# The phonon Stefan–Boltzmann law and the flat ballistic profile: comments in the margin

**Conventions.** A film fills $0<z<L$ and is uniform along its plane. The wall at $z=0$ has temperature $T_1$, the wall at $z=L$ has $T_2<T_1$, and the heat flux $q$ counts as positive from wall 1 to wall 2. The film is an isotropic model solid with one longitudinal and two transverse branches $p$, each with $\omega=v_pk$. The cosine between a phonon's velocity and the $z$ axis is $\mu$. Energies are thermal energies, without the zero-point part. Heat capacities are per volume.

A *black* wall absorbs every phonon that reaches it. The phonons it sends into the film have the Bose–Einstein occupation at the wall's own temperature, in every outgoing direction. With mean free path $\Lambda$, the Knudsen number is $\mathrm{Kn}=\Lambda/L$. The *ballistic limit* is $\mathrm{Kn}\to\infty$, where phonons cross the film without collisions.

## 1. At the factor 1/4

**Problem.** A branch in equilibrium at temperature $T$ has energy density $u_p(T)$. What flux does a black wall at $T$ send into the film?

**Solution.** In equilibrium the energy is spread evenly over directions, so the interval $d\mu$ holds the fraction $d\mu/2$ of $u_p$. This energy moves along $z$ at the speed $v_p\mu$. A wall emits into one hemisphere, hence

$$q_p^{+}=\int_0^1 v_p\mu\,u_p\,\frac{d\mu}{2}=\frac{u_pv_p}{4}.$$

One factor 1/2 arises because half of the directions point into the film. The other is the average of $\mu$ over that hemisphere. The density $u_p$ belongs to the full sphere of directions; the emitted phonons alone have the density $u_p/2$.

## 2. At the sum over $1/v^2$

**Problem.** Find $u_p(T)$ and the total flux emitted by a black wall. Why does the speed enter as $v^{-2}$, and what does a cutoff of the spectrum change?

**Solution.** A branch has $k^2dk/(2\pi^2)$ modes per volume, which is $\omega^2d\omega/(2\pi^2v_p^3)$. With $x=\hbar\omega/(k_BT)$,

$$u_p=\frac{k_B^4T^4}{2\pi^2\hbar^3v_p^3}\int_0^\infty\frac{x^3\,dx}{e^x-1}=\frac{\pi^2k_B^4T^4}{30\,\hbar^3v_p^3},$$

because the integral equals $\pi^4/15$. Multiplication by $v_p/4$ and summation over branches give the emitted flux

$$q^+=\sigma T^4,\qquad \sigma=\frac{\pi^2k_B^4}{120\,\hbar^3}\sum_p\frac{1}{v_p^2}.$$

The density of modes supplies $v_p^{-3}$, and transport to the wall supplies one factor $v_p$. A slow branch therefore emits more than a fast one at the same temperature. The sum runs over three branches, so the two transverse ones count separately.

A crystal has a highest phonon frequency. Let the model cut all branches off at $\hbar\omega=k_B\Theta$ and put $X=\Theta/T$. The part of the integral that is then missing has $x>X$, where $1/(e^x-1)\le e^{-x}/(1-e^{-X})$. Integration by parts gives

$$\int_X^\infty\frac{x^3dx}{e^x-1}\le\frac{e^{-X}(X^3+3X^2+6X+6)}{1-e^{-X}}.$$

The cutoff correction thus vanishes exponentially as $T/\Theta\to0$.

## 3. At the linearised conductance $Cv/4$

**Problem.** Find the net ballistic flux between two black walls and linearise it. Which speed belongs in $G=Cv/4$ when the branches differ?

**Solution.** Without collisions, everything emitted by one wall is absorbed by the other. The two streams subtract:

$$q=\sigma\,(T_1^4-T_2^4).$$

Write $T_{1,2}=T_m\pm\Delta T/2$. The even powers of $\Delta T$ cancel, and the remaining terms are

$$q=4\sigma T_m^3\,\Delta T\left[1+\left(\frac{\Delta T}{2T_m}\right)^2\right].$$

Referred to the mean temperature, the linear law has no correction of relative order $\Delta T/T_m$. The first correction is quadratic.

The heat capacity of a branch is $C_p=du_p/dT=4u_p/T$. Since $\sigma T^4=\sum_pu_pv_p/4$, the conductance per area is

$$G=4\sigma T_m^3=\frac14\sum_pC_pv_p,$$

with $C_p$ taken at $T_m$. To write this as $C\bar v/4$ with $C=\sum_pC_p$, the speed has to be the mean weighted by heat capacity. Because $C_p\propto v_p^{-3}$,

$$\bar v=\frac{\sum_pC_pv_p}{\sum_pC_p}=\frac{\sum_pv_p^{-2}}{\sum_pv_p^{-3}}.$$

This is not the Debye speed $v_D$, defined by $3/v_D^3=\sum_pv_p^{-3}$. Let angle brackets denote the mean over the three branches and put $s=1/v$. The power-mean inequality gives $\langle s^2\rangle\le\langle s^3\rangle^{2/3}$. Therefore $\bar v=\langle s^2\rangle/\langle s^3\rangle\le\langle s^3\rangle^{-1/3}=v_D$, with equality if all speeds agree. Using $v_D$ in $Cv/4$ overstates $G$ whenever they differ.

## 4. At the flat profile

**Problem.** Define the interior temperature $T_i(z)$ as that of an equilibrium solid with the same energy density. Find $T_i$ and its jumps at the walls.

**Solution.** At any interior point, a phonon with $\mu>0$ started at wall 1 and one with $\mu<0$ started at wall 2. No collision has altered either occupation on the way. Each hemisphere contributes half of the equilibrium energy density of its wall:

$$u(z)=\frac{u(T_1)+u(T_2)}{2}.$$

Since $u\propto T^4$ for every branch,

$$T_i^4=\frac{T_1^4+T_2^4}{2}.$$

The position $z$ has dropped out, so the profile is flat. The whole temperature difference sits in two jumps, $T_1-T_i$ at the hot wall and $T_i-T_2$ at the cold wall.

Are the jumps equal? Expansion about the mean temperature gives

$$T_i=T_m+\frac{3\,\Delta T^2}{8\,T_m}+\dots$$

To first order in $\Delta T$ each jump is $\Delta T/2$. For a finite difference the power-mean inequality gives $T_i>T_m$, so the jump at the cold wall is the larger one.

The interior gradient is zero while $q$ is not. No finite local conductivity can connect the two through Fourier's law.

## 5. At the word "temperature"

**Problem.** Define a second temperature $T_n$ by the number density of phonons instead of their energy density. Does it agree with $T_i$?

**Solution.** The number density of a branch contains $\int\omega^2d\omega/(e^{\hbar\omega/k_BT}-1)$, which is proportional to $T^3$. The argument with two hemispheres then gives

$$T_n^3=\frac{T_1^3+T_2^3}{2}.$$

For $T_1\ne T_2$ the power-mean inequality makes $T_n<T_i$. An equilibrium occupation would return one temperature from both definitions, so the phonons inside the film are not in local equilibrium. The value $T_i$ is a restatement of the energy density. The flux cannot be obtained from it alone: exchanging the two walls reverses $q$ and leaves $T_i$ unchanged.

## 6. At the condition $\mathrm{Kn}\gg1$

**Problem.** Let all phonons have the same mean free path $\Lambda$. Let collisions conserve energy and send it out evenly over all directions. By what fraction does a small $t=L/\Lambda$ reduce the ballistic flux? What apparent conductivity does the ballistic film have?

**Solution.** The energy *emitted per area and time* into $d\mu$ is proportional to $\mu\,d\mu$; normalised, its fraction is $2\mu\,d\mu$. The path across the film is $L/\mu$. The fraction of the emitted energy that collides on the way is

$$P(t)=\int_0^1 2\mu\left(1-e^{-t/\mu}\right)d\mu .$$

The bound $1-e^{-y}\le y$ gives $P\le2t$. For the lower bound, keep the range $\mu>t$ and use $1-e^{-y}\ge y-y^2/2$:

$$P\ge 2t(1-t)-t^2\ln(1/t).$$

Both bounds approach $2t$, so $P=2t$ to leading order. The mean path of the emitted energy is $2L$, not $L$, because slanted paths are longer.

After a collision, half of the energy heads for each wall. The probability of a further collision is at most $\int_0^1\min(1,t/\mu)\,d\mu=t+t\ln(1/t)$, which vanishes with $t$. To leading order half of $P$ returns to the wall it came from. This holds for both streams, hence

$$q=\sigma(T_1^4-T_2^4)\left(1-\frac{1}{\mathrm{Kn}}\right)$$

to first order in $1/\mathrm{Kn}$.

An apparent conductivity is defined by $k_a=qL/\Delta T$. In the linear ballistic limit it is

$$k_a=GL=\frac13\sum_pC_pv_p\cdot\frac{3L}{4}.$$

Comparison with the kinetic formula $k=\frac13\sum_pC_pv_p\Lambda$ shows that $3L/4$ stands where the mean free path stood. The Fourier estimate $k/L$ for the same film is $4\,\mathrm{Kn}/3$ times the ballistic conductance.

## 7. At the application: a diamond film

**Problem.** A diamond film of thickness 1000 nm lies between black walls at 32.0 K and 28.0 K, with mean temperature 30 K. Find its flux, conductance and interior temperature.

**Solution.** *Speeds.* The compiled elastic constants (Ioffe Institute, 300 K) are $C_{11}=$ 1079 GPa, $C_{12}=$ 124 GPa and $C_{44}=$ 578 GPa. The model uses them unchanged at 30 K. It also replaces the cubic crystal by an isotropic solid, as follows.

For a unit vector $\mathbf n$ the longitudinal stiffness of a cubic crystal is

$$C_{11}\sum_in_i^4+2(C_{12}+2C_{44})\sum_{i<j}n_i^2n_j^2 .$$

Over all directions, $n_i^4$ averages to 1/5 and $n_i^2n_j^2$ to 1/15. This gives

$$C_L=\frac{3C_{11}+2C_{12}+4C_{44}}{5}.$$

The trace of the Christoffel matrix is $C_{11}+2C_{44}$ in every direction. Assigning the remainder equally to the two transverse branches gives

$$C_T=\frac{C_{11}+2C_{44}-C_L}{2}=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

With an assumed mass density $\rho=$ 3500 kg/m³, the speeds $\sqrt{C_L/\rho}$ and $\sqrt{C_T/\rho}$ are 1.82 × 10⁴ m/s and 1.24 × 10⁴ m/s. The results below belong to this model film.

*Cutoff.* Take the compiled Debye temperature of 2250 K (Råsander 2015) as $\Theta$. At the hot wall the bound of Problem 2, divided by $\pi^4/15$, is 1.6 × 10⁻²⁶. The full integral is therefore justified within the model.

*Results in the ballistic limit.*

| Quantity | Value | Unit |
|---|---|---|
| $\sigma$ | 40.9 | W m⁻² K⁻⁴ |
| $C$ at $T_m$ | 1340 | J m⁻³ K⁻¹ |
| $\bar v$ | 1.32 × 10⁴ | m/s |
| $v_D$ | 1.35 × 10⁴ | m/s |
| $G=C\bar v/4$ | 4.41 × 10⁶ | W m⁻² K⁻¹ |
| $q=\sigma(T_1^4-T_2^4)$ | 1.77 × 10⁷ | W m⁻² |
| $k_a=GL$ | 4.41 | W m⁻¹ K⁻¹ |

The quadratic term of Problem 3 raises $q$ above $G\,\Delta T$ by the fraction 0.0044.

*Profile.* The interior temperature is

$$T_i=\left(\frac{T_1^4+T_2^4}{2}\right)^{1/4}=$$

30.20 K at every depth. The jump is 1.80 K at the hot wall and 2.20 K at the cold wall. The number density gives $T_n=$ 30.13 K instead.

The plot below shows the two interior temperatures and the wall temperatures against $\Delta T$ in the ballistic limit, with $T_m$ held at 30 K. As $\Delta T$ grows, $T_i$ and $T_n$ rise above $T_m$ and separate from each other. The interior temperature $T_i$ lies ever closer to $T_1$ than to $T_2$ in proportion, so the jump at the cold wall increasingly exceeds the one at the hot wall.

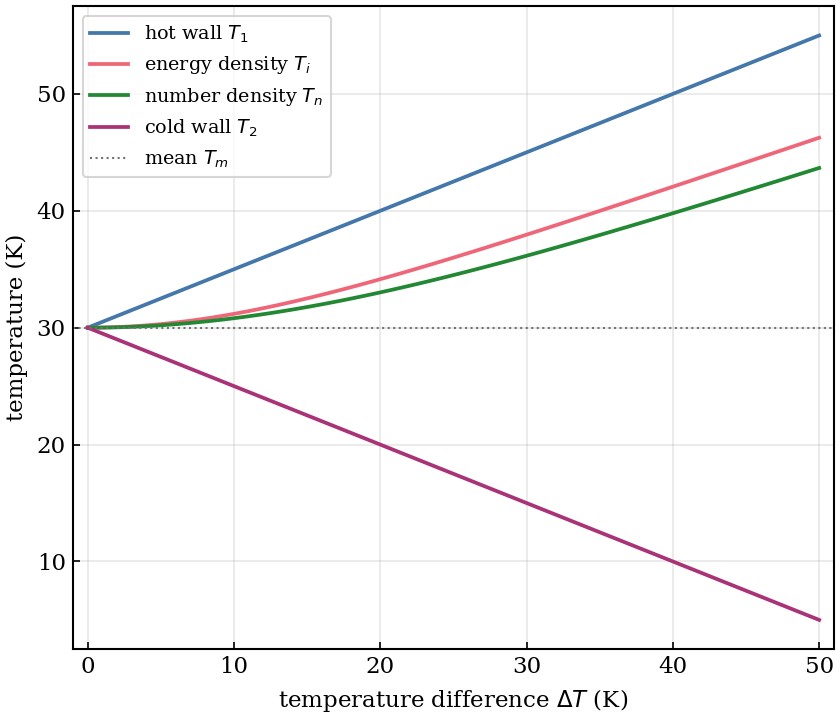

*Collisions.* For an assumed mean free path of 100000 nm, $\mathrm{Kn}=$ 100. The first-order result of Problem 6 lowers the flux by the fraction 0.010, to 1.76 × 10⁷ W m⁻². The Fourier estimate with the kinetic conductivity of the same model would exceed the ballistic conductance by a factor of 133. The flux is instead set by emission at the walls: in the ballistic limit, $q=\sigma(T_1^4-T_2^4)$ does not contain the thickness.